# Gas-film tip of a closing wafer bond

## Problem

A wafer of thickness $t$ closes onto a rigid flat substrate. The bonding front is straight and advances at constant speed $V$, and a gas of viscosity $\mu$ fills the gap ahead of it.

(a) Derive the gap profile $h(x)$ next to the front.
(b) Derive the overpressure $p(x)$ in the gas.
(c) Determine how disturbances from the outer wafer and from the contact region change the profile.
(d) Show what slip and surface attraction do to the pressure law.
(e) Evaluate the result for a model of a 350 µm GaAs wafer closing at 10 mm/s in argon process gas.

## Premises and conventions

The laboratory coordinate along the direction of advance is $X$, and $z$ is the height above the substrate. The front lies at $X=Vt'$, where $t'$ is time, and
$$x=X-Vt'$$
is the distance ahead of it. The bonded region is $x\le 0$, the open gap is $x>0$. A prime on a function of $x$ means $d/dx$. All fluxes, forces and energies refer to unit width along the front. The overpressure $p$ is the gas pressure in the gap minus the pressure on the outer face of the wafer. A positive $p$ pushes the wafer away from the substrate.

1. **Gas.** The density is constant, inertia is neglected, and the gap is thin with small slope. The pressure is then uniform across the gap. The gas does not slip at either wall.
2. **Wafer.** It is an isotropic elastic plate with Young's modulus $E$ and Poisson ratio $\nu$, bent in one direction with small slope. Its inertia, in-plane tension and weight are neglected.
3. **Front.** The profile is steady in the moving frame. The bonded wafer is flat, no gas crosses the front, and gap and slope are continuous there: $h(0)=0$ and $h'(0)=0$.
4. **Surface forces.** They act at the contact line and are absent for $x>0$. Part (d) relaxes this premise and the no-slip premise.
5. **Tip.** As $x\to0$ the profile is led by a single power, $h\simeq Bx^m$ with $B>0$, and this form may be differentiated and integrated term by term.

## (a) Gap profile

### Step 1: flux through the gap

Without inertia, the force balance along $X$ is
$$\mu\,\frac{\partial^2 u}{\partial z^2}=p',$$
where $u$ is the gas velocity in the laboratory frame. The substrate is at rest and the wafer moves vertically, so the no-slip conditions are $u=0$ at $z=0$ and at $z=h$. Integrating twice with these conditions gives
$$u=\frac{p'}{2\mu}\,z(z-h).$$
The volume flux is
$$q=\int_0^h u\,dz=\frac{p'}{2\mu}\left(\frac{h^3}{3}-\frac{h^3}{2}\right)=-\frac{h^3p'}{12\mu}.$$

### Step 2: steady closing

Constant density requires the gap volume and the flux to balance:
$$\frac{\partial h}{\partial t'}+\frac{\partial q}{\partial X}=0.$$
For a steady profile $h(X-Vt')$ the first term is $-Vh'$ and the second is $q'$. Therefore
$$q'=Vh',\qquad q=Vh+C.$$
At the front $h=0$, and no gas crosses it, so $q=0$ there. This fixes $C=0$. The gas is driven ahead of the front with flux $q=Vh$. Equating the two expressions for the flux gives
$$p'=-\frac{12\mu V}{h^2}. \tag{1}$$
The pressure falls with distance from the front.

### Step 3: bending of the wafer

Let $\zeta$ be the height above the mid-plane of the wafer. Bending gives the strain $\varepsilon_{xx}=-\zeta h''$. The strain along the front is zero, and the stress normal to the plate is zero, so Hooke's law gives
$$\sigma_{xx}=\frac{E}{1-\nu^2}\,\varepsilon_{xx}.$$
The bending moment is
$$M=-\int_{-t/2}^{t/2}\zeta\,\sigma_{xx}\,d\zeta=Dh'',\qquad D=\frac{Et^3}{12(1-\nu^2)}.$$
For a virtual displacement $\delta h$ that vanishes outside a finite interval of the open gap, virtual work requires
$$\int Dh''\,\delta h''\,dx=\int p\,\delta h\,dx.$$
Two integrations by parts move the derivatives onto $h$. Since $\delta h$ is otherwise arbitrary,
$$Dh''''=p. \tag{2}$$

### Step 4: one equation for the gap

Differentiating (2) and inserting (1) gives
$$D\,\frac{d^5h}{dx^5}=-\frac{12\mu V}{h^2}. \tag{3}$$

### Step 5: exponent

Insert $h\simeq Bx^m$ and define
$$P(m)=m(m-1)(m-2)(m-3)(m-4).$$
The left side of (3) becomes $DB\,P(m)\,x^{m-5}$, and the right side becomes $-12\mu VB^{-2}x^{-2m}$.

**Case $P(m)\neq0$.** The two powers must agree:
$$m-5=-2m,\qquad m=\frac53.$$

**Case $P(m)=0$.** The candidates are $m=0,1,2,3,4$.

- $m=0$ contradicts $h(0)=0$.
- $m=1$ contradicts $h'(0)=0$.
- For $m=2$ the right side of (3) varies as $x^{-4}$. Five integrations produce a term in $x\ln x$, which exceeds $x^2$ as $x\to0$.
- For $m=3$ and $m=4$ five integrations produce terms in $x^{-1}$ and $x^{-3}$, which exceed the supposed leading term.

The last three candidates contradict their own premise. The exponent is therefore $5/3$.

### Step 6: coefficient

For $m=5/3$ the five factors are
$$P\!\left(\tfrac53\right)=\frac53\cdot\frac23\cdot\left(-\frac13\right)\left(-\frac43\right)\left(-\frac73\right)=-\frac{280}{243}.$$
The sign matches the right side of (3), so a positive coefficient exists. Writing $A$ for $B$ at this exponent,
$$A^3=\frac{12\cdot243}{280}\,\frac{\mu V}{D}=\frac{729}{70}\,\frac{\mu V}{D}.$$
Since $729=9^3$,
$$\boxed{h(x)=9\left(\frac{\mu V}{70D}\right)^{1/3}x^{5/3}} \tag{4}$$
An equivalent form is $h=9x\,[\mu Vx^2/(70D)]^{1/3}$. The bracket is dimensionless, which confirms the dimensions.

## (b) Overpressure

The fourth derivative of $x^{5/3}$ contains the first four factors of $P(5/3)$:
$$\frac53\cdot\frac23\cdot\left(-\frac13\right)\left(-\frac43\right)=\frac{40}{81}.$$
Equation (2) then gives
$$\boxed{p(x)=\frac{40}{81}\,DA\,x^{-7/3}=\frac{40}{9}\,D\left(\frac{\mu V}{70D}\right)^{1/3}x^{-7/3}} \tag{5}$$

The gas equation provides a check. Integrating (1) from $x$ to infinity with the profile (4), and with the pressure of this power law vanishing at infinity, gives
$$p=\frac{12\mu V}{A^2}\int_x^\infty s^{-10/3}\,ds=\frac{36}{7}\,\frac{\mu V}{A^2}\,x^{-7/3}.$$
Inserting $\mu V=70DA^3/729$ returns $\tfrac{40}{81}DAx^{-7/3}$.

At fixed $x$, both $h$ and $p$ scale as $V^{1/3}$. The stiffness enters as $h\propto D^{-1/3}$ and $p\propto D^{2/3}$. A stiffer wafer has a narrower gap at a given distance and a higher gas pressure.

## (c) Disturbances of the profile

Write $h=Ax^{5/3}+\delta(x)$ with $|\delta|\ll Ax^{5/3}$. To first order in $\delta$, equation (3) becomes
$$D\,\frac{d^5\delta}{dx^5}=\frac{24\mu V}{A^3x^5}\,\delta=\frac{560}{243}\,\frac{D}{x^5}\,\delta.$$
Powers $\delta\propto x^r$ solve it if $P(r)=560/243$. With $r=2+w$ the product becomes
$$w(w^2-1)(w^2-4)=w^5-5w^3+4w=\frac{560}{243}.$$

One root is $w=-4/3$, that is $r=2/3$. It represents a shift of the front, because the derivative of $x^{5/3}$ is proportional to $x^{2/3}$. Two further real roots follow numerically. The remaining pair follows from the coefficients of the quintic: its five roots have sum zero and product $560/243$. The exponents are:

| Exponent $r$ | Size relative to $x^{5/3}$ |
|---|---|
| 0.127 | decays away from the front |
| $2/3$ | decays away from the front |
| 2.56 $\pm\, i\,\cdot$ 0.356 | decays towards the front |
| 4.08 | decays towards the front |

The complex pair stands for real disturbances $x^{\operatorname{Re}r}\cos(\operatorname{Im}r\,\ln x+\varphi)$, with a phase $\varphi$ and with $x$ measured in a fixed length unit.

The three exponents with real part above $5/3$ carry the influence of the outer wafer, such as its shape and its distant loading. Their relative effect vanishes as $x\to0$, so they leave the coefficient in (4) unchanged. The two exponents below $5/3$ carry the influence of a modified contact region. Their relative effect falls with increasing $x$. In this linear analysis, the law (4) therefore describes an intermediate range: far outside a small contact region, and close to the front compared with the outer length of the wafer problem.

## (d) Limits of the $x^{-7/3}$ pressure law

### Dissipation requires a cut-off

The viscous dissipation per unit length along $x$ is
$$\int_0^h\mu\left(\frac{\partial u}{\partial z}\right)^2dz=\frac{h^3p'^2}{12\mu}=\frac{12\mu V^2}{h},$$
where the last step uses (1). Integrating from $x_c$ to a fixed distance $L$, and dividing by $V$, gives the energy dissipated per newly bonded area:
$$\Gamma=\frac{18\mu V}{A}\left(x_c^{-2/3}-L^{-2/3}\right). \tag{6}$$
It diverges as $x_c\to0$. If the energy supplied per newly bonded area is finite, the no-slip tip cannot continue to $x=0$.

### Slip

Let the gas slip at both walls with slip length $b$, so that $u=b\,\partial u/\partial z$ at $z=0$ and $u=-b\,\partial u/\partial z$ at $z=h$. The velocity is then
$$u=\frac{p'}{2\mu}\left(z^2-hz-bh\right),$$
and its integral is
$$q=-\frac{p'}{12\mu}\left(h^3+6bh^2\right).$$
Volume balance still gives $q=Vh$. Hence
$$p'=-\frac{12\mu V}{h^2+6bh}. \tag{7}$$

**Wide gap, $h\gg6b$.** Since
$$h^2+6bh=(h+3b)^2-9b^2,$$
the combination $h+3b$ obeys the no-slip equation (3) to first order in $b$. The direct effect of slip is therefore a uniform lowering of the profile,
$$h\simeq Ax^{5/3}-3b.$$
Any contribution from the contact region adds the two inner disturbances of part (c).

**Narrow gap, $h\ll6b$.** Equation (7) reduces to $p'=-2\mu V/(bh)$. A tip of finite curvature $\kappa$, with $h\simeq\kappa x^2/2$, is now consistent. It gives
$$p'\simeq-\frac{4\mu V}{b\kappa x^2},\qquad p\simeq\frac{4\mu V}{b\kappa x}.$$
By (2), this pressure adds to the gap the term
$$\frac{2\mu V}{3Db\kappa}\,x^3\ln x,$$
which is smaller than $\kappa x^2/2$ as $x\to0$. Slip thus replaces the $x^{-7/3}$ divergence by the weaker $x^{-1}$. The power spent by the pressure per unit length, $-qp'=12\mu V^2/(h+6b)$, stays below $2\mu V^2/b$. The dissipation near the front is then finite.

The change between the two ranges is placed at $h=6b$. With the unmodified profile (4) this gives
$$x_s=\left(\frac{6b}{A}\right)^{3/5}. \tag{8}$$

### Surface attraction

An attraction $\Pi(h)$ per unit area changes (2) to $Dh''''=p-\Pi$. For a van der Waals attraction $\Pi=H/(6\pi h^3)$ with Hamaker constant $H>0$, the profile (4) and pressure (5) give
$$\frac{\Pi}{p}=\frac{27H}{80\pi DA^4}\,x^{-8/3}.$$
This ratio grows without bound towards the front. The premise behind (4) and (5) therefore fails where the ratio approaches one, even if the gas does not slip.

## (e) Numerical illustration

The given data are a thickness of 350 µm, a speed of 10 mm/s, an ambient argon pressure of 100 kPa and an observation point 10 mm ahead of the front. The model uses an assumed Young's modulus of 85 GPa, an assumed Poisson ratio of 0.3, an assumed gas viscosity of 20 µPa s and an assumed slip length of 70 nm. The numbers below are results of this model. The outer length of the wafer problem is taken to be much larger than 10 mm.

**Stiffness.** The plate formula gives
$$D=\frac{Et^3}{12(1-\nu^2)},$$
which is 0.334 N m. The ratio $\mu V/D$ is 5.99 × 10⁻⁷ m⁻².

**Gap.** Equation (4) in its dimensionless form,
$$h=9x\left(\frac{\mu Vx^2}{70D}\right)^{1/3},$$
gives a gap of 8.55 µm at the observation point. The slope is $h'=5h/(3x)$, or 0.00142, so the small-slope premise is met.

**Overpressure.** Combining (4) and (5) gives
$$p=\frac{40}{81}\,\frac{Dh}{x^4},$$
which is 141 Pa. For an isothermal ideal gas the relative density change equals the overpressure divided by the ambient pressure. Here it is 0.141 %, which supports the constant-density premise at this point.

**Slip.** The uniform lowering $3b$ is 0.210 µm, or 2.46 % of the gap. Equation (8) places the change to the slip range at 1.64 mm from the front. The unmodified law (5) would reach the ambient pressure at 0.600 mm, which is closer to the front. Approaching from the open side, the model therefore leaves the no-slip range before its overpressure becomes comparable with the ambient pressure.

The plot below shows the no-slip law (5) against the distance from the front, for the 350 µm wafer closing at 10 mm/s in argon, with $x_s$ marked for a slip length of 70 nm. At $x_s$ the overpressure of this law is 9.6 % of the ambient pressure. The curve meets the ambient pressure only to the left of $x_s$, where it merely continues the no-slip law into the slip range.

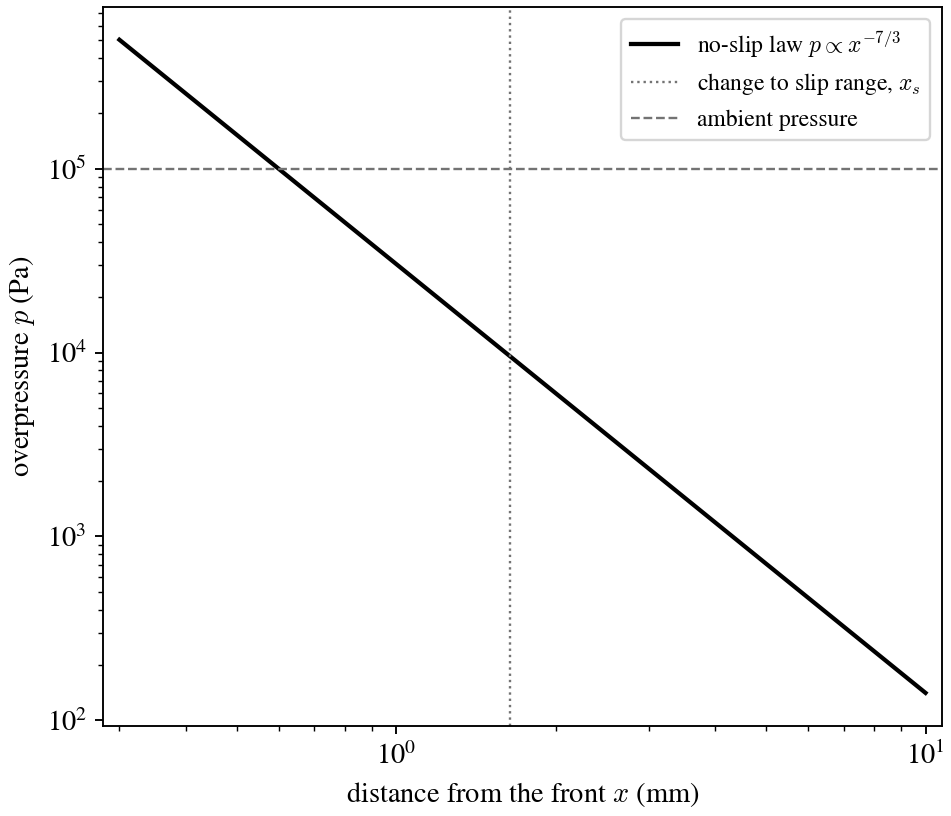

**Dissipation.** With $x_c=x_s$ and $L\to\infty$, equation (6) gives 14.1 mJ/m² for the energy dissipated outside the slip range per newly bonded area.

**Answer.** At 10 mm from the front, the model wafer stands 8.55 µm above the substrate and the argon overpressure is 141 Pa. Within the stated premises, the gap follows $x^{5/3}$ and the overpressure follows $x^{-7/3}$.